Dear colleague,

Three spin levels give, in closed form, the six canonical resonance fields of your triplet, the low-field edge of its half-field line and the strength of that line. I first put the field on a principal axis, where the problem shrinks to a $2\times2$ block, and then compare that solution with the general statement for any orientation.

## The model

Take one spin $S=1$ with an isotropic $g$ factor and no coupling to other spins. For your sample, think of a model point defect in a polycrystalline semiconductor. The grains are randomly oriented, and all defects have the same zero-field parameters $D$ and $E$.

I divide every energy by $g\mu_B$, so that energies are fields and the microwave quantum at frequency $\nu$ becomes $B_0=h\nu/g\mu_B$. The static field has magnitude $B$ and unit direction $\mathbf n$ in the principal frame of the defect. With spin in units of $\hbar$,

$$H=B\,\mathbf n\cdot\mathbf S+D\left(S_z^2-\tfrac23\right)+E\left(S_x^2-S_y^2\right).$$

My premises on the parameters are $0<3E<D$ and $B_0>2D$. The lines have no width, and the microwave field is linearly polarised along a unit vector $\mathbf e$ and acts in first order.

By the strength of a transition between states $|1\rangle$ and $|2\rangle$ I mean $M=|\langle 2|\mathbf e\cdot\mathbf S|1\rangle|^2$. This definition contains neither the level populations nor the conversion from a frequency sweep to a field sweep. I write $M_\parallel$ for $\mathbf e=\mathbf n$, and $M_\perp$ for the mean over all $\mathbf e$ perpendicular to $\mathbf n$.

Use the states $|x\rangle,|y\rangle,|z\rangle$ defined by $S_k|k\rangle=0$, with phases such that $(S_k)_{lm}=-i\epsilon_{klm}$, where $\epsilon_{klm}$ is the Levi-Civita symbol. In this basis

$$H=\begin{pmatrix}X&-iBn_z&iBn_y\\ iBn_z&Y&-iBn_x\\ -iBn_y&iBn_x&Z\end{pmatrix},\tag{1}$$

with the zero-field levels

$$X=\tfrac13D-E,\qquad Y=\tfrac13D+E,\qquad Z=-\tfrac23D.$$

They sum to zero and are ordered $Z<0<X<Y$. I abbreviate two combinations of them as

$$\Delta=\tfrac12\left(X^2+Y^2+Z^2\right)=\tfrac13\left(D^2+3E^2\right),\qquad P=XYZ.$$

Reversing the sign of $E$ exchanges the roles of $x$ and $y$. Reversing both $D$ and $E$ turns $H$ into $-H^{\mathsf T}$, which has the same level spacings. The resonance fields of your random sample therefore do not fix either sign, and taking both positive loses nothing.

## Field on a principal axis

For $\mathbf n$ along $z$, the state $|z\rangle$ decouples and keeps the energy $Z$. In terms of Pauli matrices, the remaining block is $-Z/2+B\sigma_y-E\sigma_z$, with eigenvalues $-Z/2\pm\sqrt{B^2+E^2}$.

The other axes follow by cyclic permutation. Let $K_k$ stand for $X$, $Y$ or $Z$ when the field is along $k=x$, $y$ or $z$, and let $\delta_k$ be the zero-field splitting of the other two states:

$$\delta_x=D+E,\qquad \delta_y=D-E,\qquad \delta_z=2E.$$

The three levels are then $K_k$ and

$$W_\pm=-\tfrac12K_k\pm R,\qquad R=\sqrt{B^2+\tfrac14\delta_k^2}.$$

Their spacings are $R-\tfrac32K_k$, $R+\tfrac32K_k$ and $2R$. Since $\tfrac32|K_k|\le D<B_0/2$, a resonance requires $R=B_0\mp\tfrac32|K_k|$ or $R=B_0/2$. Each of these values exceeds $\tfrac32|K_k|$, so $|k\rangle$ is the middle level at every resonance. I call a transition between adjacent levels $\Delta m=1$, and one between the outer levels $\Delta m=2$.

The $\Delta m=1$ condition gives

$$B_k^2=\left(B_0\mp\tfrac32|K_k|\right)^2-\tfrac14\delta_k^2.\tag{2}$$

For $x$, $y$ and $z$ the quantity $\tfrac32|K_k|$ equals $(D-3E)/2$, $(D+3E)/2$ and $D$. Factoring the difference of squares for the first two gives the six canonical fields:

$$\begin{aligned}B_x^2&=\left[B_0\mp(D-E)\right](B_0\pm2E),\\ B_y^2&=\left[B_0\mp(D+E)\right](B_0\mp2E),\\ B_z^2&=(B_0\mp D)^2-E^2.\end{aligned}\tag{3}$$

In each line, the upper signs taken together give the lower field of the pair. The $\Delta m=2$ condition $2R=B_0$ adds one half-field resonance for each axis:

$$B_{k,\mathrm{half}}^2=\tfrac14\left(B_0^2-\delta_k^2\right).\tag{4}$$

The same block gives the strengths. With the field along $z$, the vectors $S_x|z\rangle$ and $S_y|z\rangle$ equal $|y\rangle$ and $|x\rangle$ up to phases. For a $\Delta m=1$ line the two perpendicular strengths therefore add up to the squared norm of a block eigenstate, so $M_\perp=\tfrac12$.

Neither $S_x$ nor $S_y$ has an element inside the block, while $S_z$ acts there as $\sigma_y$. The diagonal elements of $\sigma_y$ in the two eigenstates are $\pm B/R$. Because $\sigma_y^2=1$, its off-diagonal element has the squared modulus $1-B^2/R^2=E^2/R^2$. Setting $R=B_0/2$ and permuting the axes, I find for the half-field lines

$$M_\parallel=\left(\frac{\delta_k}{B_0}\right)^2,\qquad M_\perp=0.\tag{5}$$

You can thus drive the half-field line of a defect aligned with the field by a parallel microwave field, but not by a perpendicular one.

## The general statement for any orientation

Expanding the determinant of (1) gives the equation for the levels $W$:

$$W^3-\left(B^2+\Delta\right)W+B^2f-P=0,\qquad f=Xn_x^2+Yn_y^2+Zn_z^2.\tag{6}$$

The direction of the field enters through the single number $f$, which is stationary on the unit sphere at the three principal axes. On those axes each spacing has a nonzero slope in $B$, namely $B/R$ or $2B/R$. By the implicit function theorem, the nine fields (3) and (4) are then stationary against small rotations of the defect, which makes them turning points of your powder pattern.

To find the remaining turning point, suppose that two levels differ by $B_0$ and call the third level $w$. The trace vanishes, so the resonant pair lies at $-w/2\pm B_0/2$ and the cubic must equal

$$(W-w)\left[\left(W+\tfrac12w\right)^2-\tfrac14B_0^2\right].$$

Comparing coefficients with (6) gives

$$B^2=\tfrac14B_0^2-\Delta+\tfrac34w^2,\qquad B^2f=P+\tfrac14w\left(B_0^2-w^2\right).\tag{7}$$

These two relations describe every resonance at every orientation, with $w$ as the parameter. Since $w^2\ge0$, no resonance lies below

$$B_{\min}=\sqrt{\frac{B_0^2}{4}-\frac{D^2+3E^2}{3}}.\tag{8}$$

The bound is reached when $w=0$. The levels are then $-B_0/2$, $0$ and $B_0/2$, so the resonance is a $\Delta m=2$ transition across an equally spaced ladder.

The second relation in (7) shows that this requires an orientation with

$$f=f_0=P/B_{\min}^2.$$

The value $f_0$ is negative, and $f$ covers the interval from $Z$ to $Y$. Such an orientation therefore exists if $f_0\ge Z$, that is, if $B_{\min}^2\ge XY$. Because $B_{\min}^2-XY=B_0^2/4-4D^2/9$, the condition reads $B_0\ge4D/3$, and my premise $B_0>2D$ satisfies it.

With $Z<f_0<X$, the directions that resonate at $B_{\min}$ form a cone about $z$. It crosses the $xz$ and $yz$ planes at polar angles given by

$$\cos^2\theta_x=\frac{X-f_0}{X-Z},\qquad \cos^2\theta_y=\frac{Y-f_0}{Y-Z}.\tag{9}$$

Now compare this with the block solution. For a half-field line on an axis the third level is $w=K_k$, so (7) predicts

$$B_{k,\mathrm{half}}^2=B_{\min}^2+\tfrac34K_k^2.$$

This agrees with (4), since $\delta_k^2=4\Delta-3K_k^2$. No $K_k$ vanishes under my premises, so all three axial half-field resonances lie above $B_{\min}$, and the edge comes from defects that are not aligned with the field.

Near the cone, (7) gives $f-f_0\simeq wB_0^2/(4B_{\min}^2)$ and $B-B_{\min}\simeq3w^2/(8B_{\min})$ to leading order in $w$. Eliminating $w$ leaves

$$B-B_{\min}\simeq\frac{6B_{\min}^3}{B_0^4}\,(f-f_0)^2.$$

The gradient of $f$ on the sphere does not vanish on the cone, so the fraction of defects that resonate below $B$ grows as $(B-B_{\min})^{1/2}$. Their number per unit field diverges as $(B-B_{\min})^{-1/2}$ and is zero below $B_{\min}$, which gives you a one-sided edge.

## Strength at the edge

Put $b=B_0/2$. On the cone the levels are $0$ and $\pm b$, so the projectors on the outer states $|\pm\rangle$ are $\Pi_\pm=(H^2\pm bH)/2b^2$. For a Hermitian operator $A$ the cross terms cancel under the trace, and

$$|\langle+|A|-\rangle|^2=\operatorname{Tr}(\Pi_+A\,\Pi_-A)=\frac{\operatorname{Tr}(H^2AH^2A)-b^2\operatorname{Tr}(HAHA)}{4b^4}.$$

Define $q=X^2n_x^2+Y^2n_y^2+Z^2n_z^2$ and $S_n=\mathbf n\cdot\mathbf S$. Multiplying out the matrix (1) gives, for any field and direction,

$$\begin{aligned}\operatorname{Tr}(HS_nHS_n)&=2\left(B^2-\Delta+q\right),\\ \operatorname{Tr}(H^2S_nH^2S_n)&=2\left(B^2+\Delta\right)\left(B^2+\Delta-q\right)+2f\left(B^2f+P\right),\\ \sum_k\operatorname{Tr}(HS_kHS_k)&=2\left(B^2-\Delta\right),\\ \sum_k\operatorname{Tr}(H^2S_kH^2S_k)&=2\left(B^2+\Delta\right)^2+4B^2q.\end{aligned}$$

At the edge, $B^2+\Delta=b^2$ and $P=B_{\min}^2f_0$. The first two traces then give $M_\parallel$, and the last two give the sum over three orthogonal polarisations, $M_\parallel+2M_\perp=\Delta/b^2+B_{\min}^2q/b^4$. Solving for each strength yields

$$M_\parallel=\frac{4(\Delta-q)}{B_0^2}+\frac{16B_{\min}^2f_0^2}{B_0^4},\qquad M_\perp=\frac{2q}{B_0^2}+\frac{8B_{\min}^2\left(q-f_0^2\right)}{B_0^4}.\tag{10}$$

The difference $q-f_0^2$ is the variance of $X,Y,Z$ with weights $n_k^2$ and cannot be negative. Hence $M_\perp>0$ on the whole cone, and you can drive the edge with a perpendicular microwave field.

Both $f$ and $q$ are linear in the $n_k^2$, so on the cone $q$ takes its extreme values at the two crossings (9):

$$q_x=-Yf_0-XZ,\qquad q_y=-Xf_0-YZ.$$

Now let $B_0$ grow at fixed $D$ and $E$. Then $f_0\to0$ and $B_{\min}\to B_0/2$, so $M_\perp\simeq4q/B_0^2$. Dividing by the strength $\tfrac12$ of a canonical line gives the relative strength at the two crossings:

$$2M_\perp\simeq\frac{16}{9}\left(1\mp\frac{3E}{D}\right)\left(\frac{D}{B_0}\right)^2.\tag{11}$$

The upper sign belongs to the $xz$ plane and the lower sign to the $yz$ plane. The relative strength of the half-field edge is therefore of order $(D/B_0)^2$.

## Numbers for the model defect

I assume $g$ = 2.00 and zero-field parameters which, as wavenumbers, are 0.100 cm⁻¹ for $D$ and 0.014 cm⁻¹ for $E$. All values below belong to this model. At $\nu$ = 9.5 GHz the field equivalents are $B_0$ = 339.4 mT, $D$ = 107.1 mT and $E$ = 15.0 mT, which satisfy the premises.

Equations (3), (4) and (5) give the following.

| Axis | Lower canonical field (mT) | Upper canonical field (mT) | Half-field resonance (mT) | Half-field $M_\parallel$ |
|---|---|---|---|---|
| $x$ | 302.2 | 365.4 | 158.3 | 0.129 |
| $y$ | 259.3 | 412.9 | 163.3 | 0.0737 |
| $z$ | 231.8 | 446.2 | 169.0 | 0.00781 |

Equation (8) puts the edge at $B_{\min}$ = 157.3 mT. This is 12.4 mT below $B_0/2$ and 1.0 mT below the lowest axial half-field resonance, that of the $x$ axis. The cone has $f_0$ = −3.03 mT, and (9), (10) and (11) give its two crossings.

| Plane | Polar angle (degrees) | $M_\parallel$ | $2M_\perp$ from (10) | $2M_\perp$ from (11) |
|---|---|---|---|---|
| $xz$ | 59.5 | 0.0842 | 0.105 | 0.103 |
| $yz$ | 48.4 | 0.0130 | 0.238 | 0.251 |

The scale of these strengths is $(D/B_0)^2$ = 0.0996, and at both crossings the limit (11) lies within a tenth of the full result (10). Numerical diagonalisation of (1) returns a spacing $B_0$ at each of the nine axial fields, and also at $B_{\min}$ for both tabulated angles.

Compared with the axial values (4) at the ends of each curve, the half-field resonance from (7) dips to a lower field in between, as the plot against the polar angle $\theta$ shows for the model defect at 9.5 GHz. Both curves start from 169.0 mT on the $z$ axis and end at 158.3 mT on $x$ or 163.3 mT on $y$. They touch the same edge, $B_{\min}$ = 157.3 mT, at the angles $\theta_x$ and $\theta_y$ where the cone crosses the two planes.

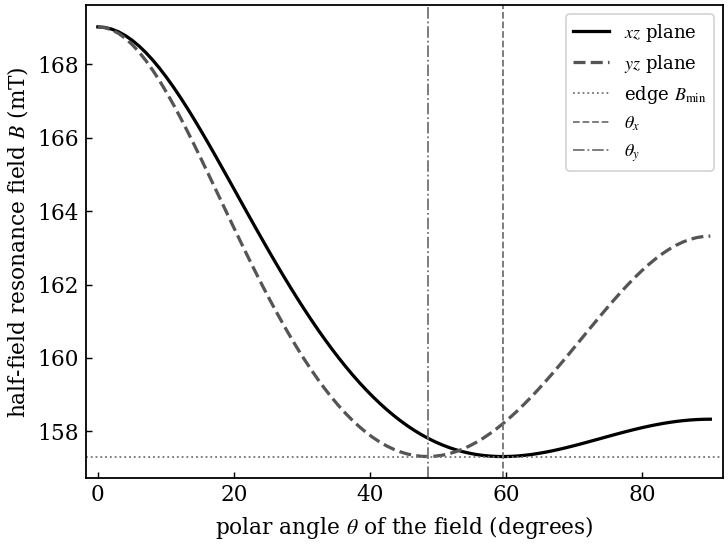

## Reading the parameters from your spectrum

Let $s_k$ be the square of the upper canonical field minus the square of the lower one for axis $k$. In (2) the term in $\delta_k$ cancels from this difference, leaving $s_k=6B_0|K_k|$. It follows that

$$D=\frac{s_z}{4B_0},\qquad E=\frac{s_y-s_x}{12B_0}.$$

The half-field edge gives you a further relation,

$$D^2+3E^2=3\left(\tfrac14B_0^2-B_{\min}^2\right),$$

which for the model defect yields $\sqrt{D^2+3E^2}$ = 110.2 mT. If your sample obeys the premises above, the $D$ and $E$ that you read from the six canonical fields must satisfy this relation with no further parameter.